\section*{Dipole repulsion on a metal: the assumption of a rigid substrate}

\paragraph{Statement.}
Two equal adsorbate charges $q$, a distance $R$ apart at height $d$ above the image plane of a rigid, perfectly screening metal, repel for $R\gg d$ with the energy
\begin{equation}
U_0=\frac{2p^2}{4\pi\varepsilon_0R^3},\qquad p=qd,
\label{eq:rigid}
\end{equation}
twice that of two free parallel dipoles $p$ side by side. With $p$ counted along the outward normal, $N$ adsorbates per unit area change the work function by $\Delta\Phi=-eNp/\varepsilon_0$, where $e$ is the elementary charge.

Let the metal instead be an isotropic, linearly elastic half-space with shear modulus $\mu$ and Poisson ratio $\nu$. Let each adsorbate exert on it an isotropic in-plane force dipole of strength $A$, an energy. Then
\begin{equation}
U=U_0(1+\eta),\qquad \eta=\frac{(1-\nu)\,\varepsilon_0A^2}{\mu p^2}.
\label{eq:result}
\end{equation}
The premises are that $p$ and $A$ are fixed, that the image plane stays flat in the electrostatic energy, and that $R$ is large compared with $d$ and with the region where the forces act. The correction is repulsive, and its relative size is independent of $R$.

\paragraph{Where the assumption enters.}
Bring the second charge in from infinity at constant height. Its energy with its own image does not change, and the work done against the first charge and its image is
\begin{equation}
U_{\mathrm{es}}=\frac{q^2}{4\pi\varepsilon_0}\left[\frac1R-\frac1{\sqrt{R^2+4d^2}}\right].
\end{equation}
For $R\gg d$ the bracket becomes $2d^2/R^3$, which gives \eqref{eq:rigid}. For two free dipoles of length $d$ it is replaced by $2/R-2/\sqrt{R^2+d^2}\simeq d^2/R^3$. A layer of adsorbates and its screening charge form a capacitor of gap $d$, whose potential step $Np/\varepsilon_0$ gives $\Delta\Phi$.

Rigidity enters when $U_{\mathrm{es}}$ is equated with the whole interaction: the metal atoms are held still, so the forces that the adsorbates exert on them do no work.

\paragraph{The correction.}
An adsorbate at the origin applies the tangential force per unit area $f_i=-A\,\partial_i\delta(\mathbf r)$, outward for $A>0$. Here $\mathbf r$ lies in the surface, and repeated indices are summed over $x,y$. Cerruti's solution gives the in-plane surface displacement per unit tangential point force,
\begin{equation}
G_{ij}(\mathbf r)=\frac1{2\pi\mu}\left[(1-\nu)\frac{\delta_{ij}}{r}+\nu\,\frac{r_ir_j}{r^3}\right].
\end{equation}
Since $\partial_j(r_ir_j/r^3)=0$ for $r>0$, the adsorbate produces the displacement
\begin{equation}
u_i=-A\,\partial_jG_{ij}=\frac{(1-\nu)A}{2\pi\mu}\,\frac{r_i}{r^3}.
\end{equation}
At equilibrium, the strain energy and the potential energy of the applied forces sum to $-\tfrac12\int f_iu_i\,d^2r$, with $f_i$ and $u_i$ now the totals for both adsorbates. The two cross terms are equal by the symmetry of $G_{ij}$. Integration by parts and $\partial_i(r_i/r^3)=-1/r^3$ give
\begin{equation}
U_{\mathrm{el}}=-\int f_i^{(2)}u_i^{(1)}\,d^2r
=-A\,\partial_iu_i^{(1)}\Big|_{r=R}
=\frac{(1-\nu)A^2}{2\pi\mu R^3}.
\end{equation}
Adding this to $U_0$ proves \eqref{eq:result}.

\paragraph{Size for a model of Cl on Cu.}
The compiled room-temperature elastic constants of Cu (Blaschke) are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. Give the isotropic model substrate their Voigt averages, with bulk modulus $B$:
\begin{equation}
\mu=\frac{1}{5}(C_{11}-C_{12})+\frac{3}{5}C_{44},\qquad B=\frac{1}{3}(C_{11}+2C_{12}),\qquad \nu=\frac{3B-2\mu}{2(3B+\mu)}.
\end{equation}
Then $\mu=$ 54.8 GPa and $\nu=$ 0.323. For Cl, assume $A=$ 0.5 eV and a weak net dipole, defined by an assumed work-function rise of 0.3 eV at $N=$ 5 nm$^{-2}$. The dipole points into the metal and has $|p|=$ 0.159 D.

At $R=$ 1 nm the model gives $U_0=$ 0.0317 meV and $U_{\mathrm{el}}=$ 0.0787 meV, so $\eta=$ 2.48. The total repulsion is 6.97 times the free-dipole value instead of twice that value. By \eqref{eq:result}, the elastic term exceeds the electrostatic one when
\begin{equation}
|p|<p_*=|A|\sqrt{\frac{(1-\nu)\,\varepsilon_0}{\mu}}.
\end{equation}
In this model $p_*=$ 0.251 D, which corresponds to $|\Delta\Phi|=$ 0.473 eV at the same coverage.

The comparison of the elastic term with the electrostatic one is plotted against $|\Delta\Phi|=eN|p|/\varepsilon_0$ for the model Cu substrate, with $R=$ 1 nm, $A=$ 0.5 eV and $N=$ 5 nm$^{-2}$ held fixed. The rigid-substrate energy $U_0$ grows as $p^2$ and crosses the constant $U_{\mathrm{el}}$ at $|p|=p_*$. Well above this point the total repulsion approaches $U_0$; below it, where the assumed Cl value of 0.3 eV lies, the total levels off toward $U_{\mathrm{el}}=$ 0.0787 meV.

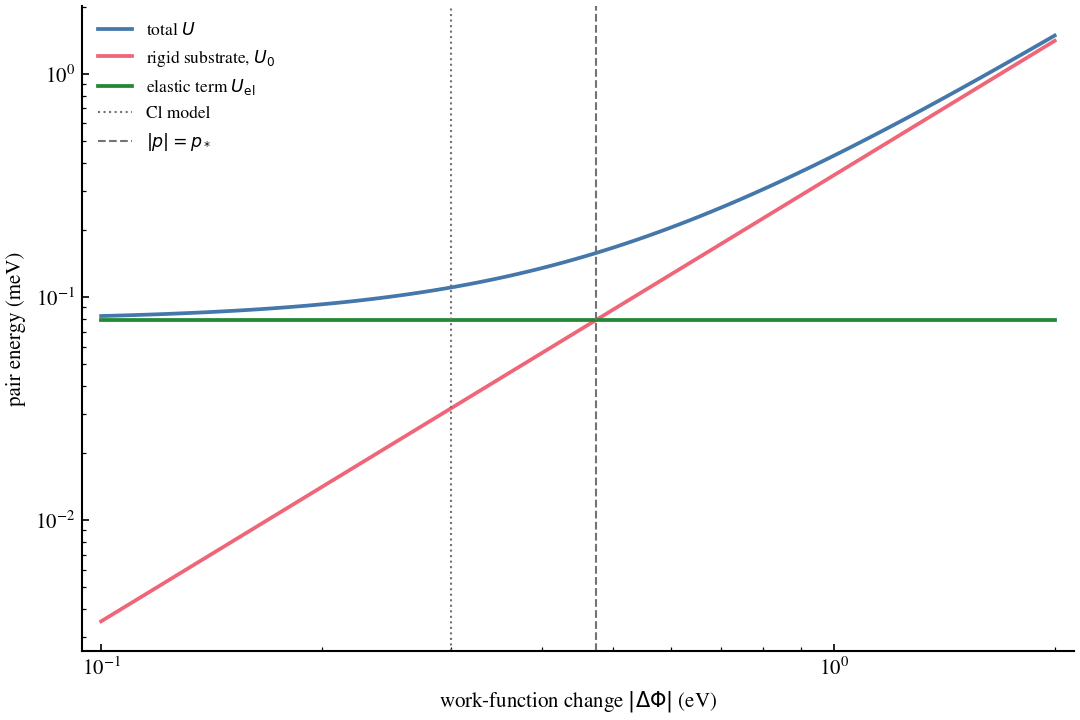

